\section{Limits and scaling of first-incident wave signalling}

\subsection{The bound and its premises}

A uniform line of length $\ell$ has series resistance $r$, inductance $L$ and capacitance $C$ per length, all independent of frequency, and no shunt leakage. A source of internal resistance $R_s$ applies a step of height $V_0$, the supply voltage, at time zero to the uncharged line. The receiver is open. With
\begin{equation}
Z_0=\sqrt{L/C},\qquad T=\ell\sqrt{LC},
\end{equation}
the first wavefront arrives at time $T$. For a matched source, $R_s=Z_0$, the voltage jump at the receiver is at least half the supply if and only if
\begin{equation}
\ell\le \ell_m=\frac{2Z_0\ln 2}{r}.
\label{eq:reach}
\end{equation}
The word reach below means the largest length at which the jump itself meets the receiver threshold. The voltage added after the jump is treated separately.

\subsection{Dimensional analysis}

The line and its source are described by $r$, $L$, $C$, $\ell$ and $R_s$. Their dimensions are built from resistance, length and time, so two independent dimensionless groups remain:
\begin{equation}
\lambda=\frac{r\ell}{Z_0},\qquad \sigma=\frac{R_s}{Z_0}.
\end{equation}
The equations are linear, so the jump is $V_0$ times a function of $\lambda$ and $\sigma$. If the receiver switches at $\theta V_0$, the reach must have the form
\begin{equation}
\ell_{\max}=\frac{Z_0}{r}\,f(\sigma,\theta).
\end{equation}
The wave speed sets the arrival time and drops out of the reach. A waiting time $t'$ after the arrival adds a third group, $\tau=t'/T$.

\subsection{Derivation of the scaling function}

In the Laplace variable $s$, the line has propagation constant $\gamma$ and characteristic impedance $Z_c$, with
\begin{equation}
\gamma\ell=sTq,\qquad Z_c=Z_0q,\qquad q=\sqrt{1+\frac{a}{s}},\qquad a=\frac{r}{L}.
\end{equation}
Zero current at the open end and the source condition at the near end give the receiver voltage
\begin{equation}
V(s)=\frac{V_0}{s}\,\frac{1}{\cosh\gamma\ell+(R_s/Z_c)\sinh\gamma\ell}.
\label{eq:full}
\end{equation}
Writing the hyperbolic functions as exponentials turns this into
\begin{equation}
V(s)=\frac{V_0}{s}\,\frac{2Z_c}{Z_c+R_s}\,
\frac{e^{-\gamma\ell}}{1+\dfrac{Z_c-R_s}{Z_c+R_s}\,e^{-2\gamma\ell}} .
\end{equation}
Expansion of the denominator in powers of $e^{-2\gamma\ell}$ yields successive arrivals. The second one starts at $3T$, so between $T$ and $3T$ the leading term is the whole response.

Since $s(q^2-1)=a$ and $aT=\lambda$, the exponent separates into a delay and a loss:
\begin{equation}
\gamma\ell=sT+\frac{\lambda}{1+q}.
\label{eq:split}
\end{equation}
The jump follows from the limit $s\to\infty$, where $q\to1$:
\begin{equation}
\frac{V(T^+)}{V_0}=\frac{2}{1+\sigma}\,e^{-\lambda/2}.
\label{eq:jump}
\end{equation}
The factor 2 is the doubling at the open end and $1/(1+\sigma)$ is the divider formed by source and line. The jump falls monotonically with length. Setting it equal to $\theta$ gives
\begin{equation}
f(\sigma,\theta)=2\ln\frac{2}{\theta(1+\sigma)},\qquad \theta(1+\sigma)<2 .
\label{eq:f}
\end{equation}
For $\sigma=1$ and $\theta=1/2$ this is $2\ln2$, which proves Eq.~(\ref{eq:reach}). At this reach the total series resistance is $r\ell_m=2Z_0\ln2$, whatever the cross-section or temperature.

\subsection{Regimes of the electrical parameters}

\paragraph{Line loss.} For a matched source, the jump is $V_0(1-\lambda/2+\lambda^2/8-\dots)$ at small $\lambda$ and decays exponentially at large $\lambda$. Each additional length $\ell_m$ halves it.

\paragraph{Threshold.} For a matched source, $f=-2\ln\theta$. A threshold close to the supply, $\theta=1-\epsilon$, leaves
\begin{equation}
f=2\epsilon+\epsilon^2+O(\epsilon^3).
\end{equation}
For $\theta\to0$ the reach grows logarithmically. A threshold $\theta=2^{-n}$ gives $n\ell_m$.

\paragraph{Source resistance.} A strong source has $\sigma\ll1$ and
\begin{equation}
f=2\ln\frac{2}{\theta}-2\sigma+O(\sigma^2).
\end{equation}
The reach vanishes at $\sigma_c=2/\theta-1$. Just below this value,
\begin{equation}
f=\theta(\sigma_c-\sigma)+O\!\left((\sigma_c-\sigma)^2\right).
\end{equation}
For a half-supply threshold $\sigma_c=3$.

\paragraph{Impedance at fixed source resistance.} If $R_s$ is held fixed while $Z_0$ varies, the half-supply reach is
\begin{equation}
\ell_{\max}=\frac{2Z_0}{r}\ln\frac{4Z_0}{Z_0+R_s},\qquad Z_0>\frac{R_s}{3}.
\end{equation}
Its two limiting forms are
\begin{align}
\ell_{\max}&\simeq\frac{3}{2r}\left(Z_0-\frac{R_s}{3}\right), & Z_0&\to \frac{R_s}{3},\\
\ell_{\max}&\simeq\frac{1}{r}\left(2Z_0\ln4-2R_s+\frac{R_s^2}{Z_0}\right), & Z_0&\gg R_s .
\end{align}
The matched case $Z_0=R_s$ lies between them and returns Eq.~(\ref{eq:reach}).

\paragraph{Waiting time.} For a matched source, expansion of the first-arrival term to first order in $1/s$ gives the voltage just after the front:
\begin{equation}
\frac{V}{V_0}=e^{-\lambda/2}\left[1+\frac{\lambda}{4}\left(1+\frac{\lambda}{2}\right)\tau+O(\tau^2)\right].
\label{eq:tail}
\end{equation}
The relative slope is $\lambda/4$ for small loss and $\lambda^2/8$ for large loss. These two forms cross at $\lambda=2$, above the value $2\ln2$ at the reach. Inserting $\lambda=2\ln2+\delta$ into Eq.~(\ref{eq:tail}) and requiring half the supply gives $\delta=\ln2\,(1+\ln2)\,\tau$ to first order. A receiver that may wait for a fraction $\tau$ of the flight time therefore has the longer reach
\begin{equation}
\ell(\tau)=\ell_m\left[1+\frac{1+\ln2}{2}\,\tau+O(\tau^2)\right],
\end{equation}
with a coefficient of 0.847.

\subsection{Temperature scaling of a copper line}

The conductor is a model copper line of square cross-section with side $w$ and uniform current density. Its resistivity is the sum of a phonon part $\varrho(T_\ell)$, where $T_\ell$ is the line temperature, and a temperature-independent surface part $\kappa/w$:
\begin{equation}
r=\frac{\varrho(T_\ell)+\kappa/w}{w^2}.
\label{eq:r}
\end{equation}
The phonon part is taken from the Bloch--Gr\"uneisen law for an isotropic band and Debye phonons. With $y=T_\ell/\Theta$,
\begin{equation}
\varrho\propto G(y)=y^5J(1/y),\qquad
J(x)=\int_0^x\frac{u^5\,du}{4\sinh^2(u/2)} .
\end{equation}
The characteristic temperature $\Theta$ is set equal to the compiled Debye temperature of fcc copper, 343 K (Wikipedia; temperature not stated).

At high temperature, $1/[4\sinh^2(u/2)]=1/u^2-1/12+\dots$ under the integral gives
\begin{equation}
G(y)=\frac{y}{4}\left(1-\frac{1}{18y^2}+\dots\right),\qquad y\gg1 .
\end{equation}
At low temperature, the expansion $1/[4\sinh^2(u/2)]=\sum_{n\ge1} n e^{-nu}$ gives $J(\infty)=5!\,\zeta(5)$. The $n=1$ term supplies the leading correction:
\begin{equation}
J(x)\simeq5!\,\zeta(5)-5!\,e^{-x}\sum_{k=0}^{5}\frac{x^k}{k!},\qquad x=\frac1y\gg1 .
\end{equation}
The leading laws $y/4$ and $5!\,\zeta(5)y^5$ are equal at
\begin{equation}
T_\times=\Theta\,[4\cdot5!\,\zeta(5)]^{-1/4},
\end{equation}
which is 72.6 K. The operating temperature of 77 K lies just above this crossover. There the full function is 0.393 times the linear law and 0.311 times the fifth-power law, so the numbers below use the full integral.

Where phonons dominate at high temperature, the reach varies as $(1/T_\ell)[1+\Theta^2/(18T_\ell^2)+\dots]$. As $T_\ell\to0$ it approaches $2Z_0\ln2\,w^3/\kappa$, with leading relative correction $-\varrho w/\kappa$. This correction is proportional to $T_\ell^5$.

\subsection{Width scaling and the gain from cooling}

All transverse dimensions of conductor and dielectric are scaled together, which keeps $Z_0$ fixed. Equations~(\ref{eq:reach}) and (\ref{eq:r}) then give
\begin{equation}
\ell_m=2Z_0\ln2\,\frac{w^3}{\kappa+\varrho w}.
\label{eq:w}
\end{equation}
The limiting forms are
\begin{align}
\ell_m&\simeq2Z_0\ln2\,\frac{w^3}{\kappa}\left(1-\frac{\varrho w}{\kappa}\right), & w&\ll\frac{\kappa}{\varrho},\\
\ell_m&\simeq2Z_0\ln2\,\frac{w^2}{\varrho}\left(1-\frac{\kappa}{\varrho w}\right), & w&\gg\frac{\kappa}{\varrho}.
\end{align}
The crossover width is $\kappa/\varrho$, where the two resistivity parts are equal. Cooling lowers $\varrho$ and moves the crossover to wider lines.

Let $\varrho_r$ and $\varrho_c$ be the phonon parts at the reference and cold temperatures. Cooling multiplies the reach by
\begin{equation}
g(w)=\frac{\varrho_r w+\kappa}{\varrho_c w+\kappa}.
\end{equation}
For narrow and wide lines respectively,
\begin{align}
g&\simeq1+\frac{(\varrho_r-\varrho_c)w}{\kappa},\\
g&\simeq\frac{\varrho_r}{\varrho_c}\left[1-\frac{\kappa}{w}\left(\frac1{\varrho_c}-\frac1{\varrho_r}\right)\right].
\end{align}
At the geometric mean of the two crossover widths, $w=\kappa/\sqrt{\varrho_r\varrho_c}$, the gain is $\sqrt{\varrho_r/\varrho_c}$.

\subsection{Numbers for the cooled line}

The model uses an assumed impedance $Z_0$ of 50 $\Omega$, an assumed phonon resistivity $\varrho_r$ of 17 $\Omega\,$nm at 300 K, and an assumed surface coefficient $\kappa$ of 500 $\Omega\,$nm$^2$. The results are therefore those of the model line. The Bloch--Gr\"uneisen ratio gives $\varrho_c$ as 1.84 $\Omega\,$nm at 77 K. The crossover width $\kappa/\varrho$ moves from 29.4 nm at 300 K to 271 nm at 77 K.

The matched reach for a half-supply threshold is:

\begin{center}
\begin{tabular}{cccc}
\hline
Width (nm) & Reach at 300 K (mm) & Reach at 77 K (mm) & Gain\\
\hline
100 & 0.0315 & 0.101 & 3.22\\
500 & 0.963 & 6.10 & 6.33\\
2000 & 16.1 & 132 & 8.24\\
\hline
\end{tabular}
\end{center}

The narrowest line lies between the two crossover widths: phonons dominate its resistivity at the reference temperature and the surface part dominates when it is cold. The two wider lines lie above both crossovers. Their gains move towards the wide-line limit $\varrho_r/\varrho_c$, which is 9.23.

How wide must a line be for cooling to give nearly its full gain in reach? The plot shows $g(w)$ for cooling from 300 K to 77 K, with $\varrho_r$ fixed at 17 $\Omega\,$nm and $\kappa$ at 500 $\Omega\,$nm$^2$. On the logarithmic width scale the gain climbs most steeply at the cold crossover width $\kappa/\varrho_c$, and it levels off towards $\varrho_r/\varrho_c$ only for much wider lines.

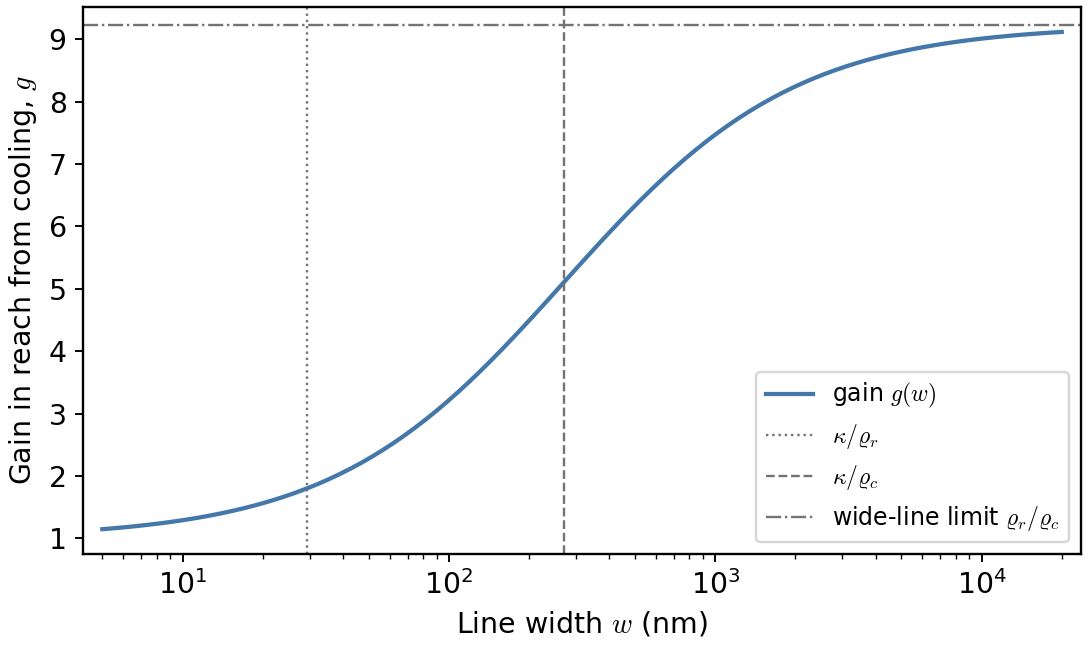

For the 500 nm line, $r$ falls from 72 $\Omega$/mm to 11.4 $\Omega$/mm on cooling. The total resistance at the reach is 69.3 $\Omega$ at both temperatures. If the source resistance stays at the assumed 50 $\Omega$ while the line impedance is lowered, the half-supply reach vanishes at a line impedance of 16.7 $\Omega$.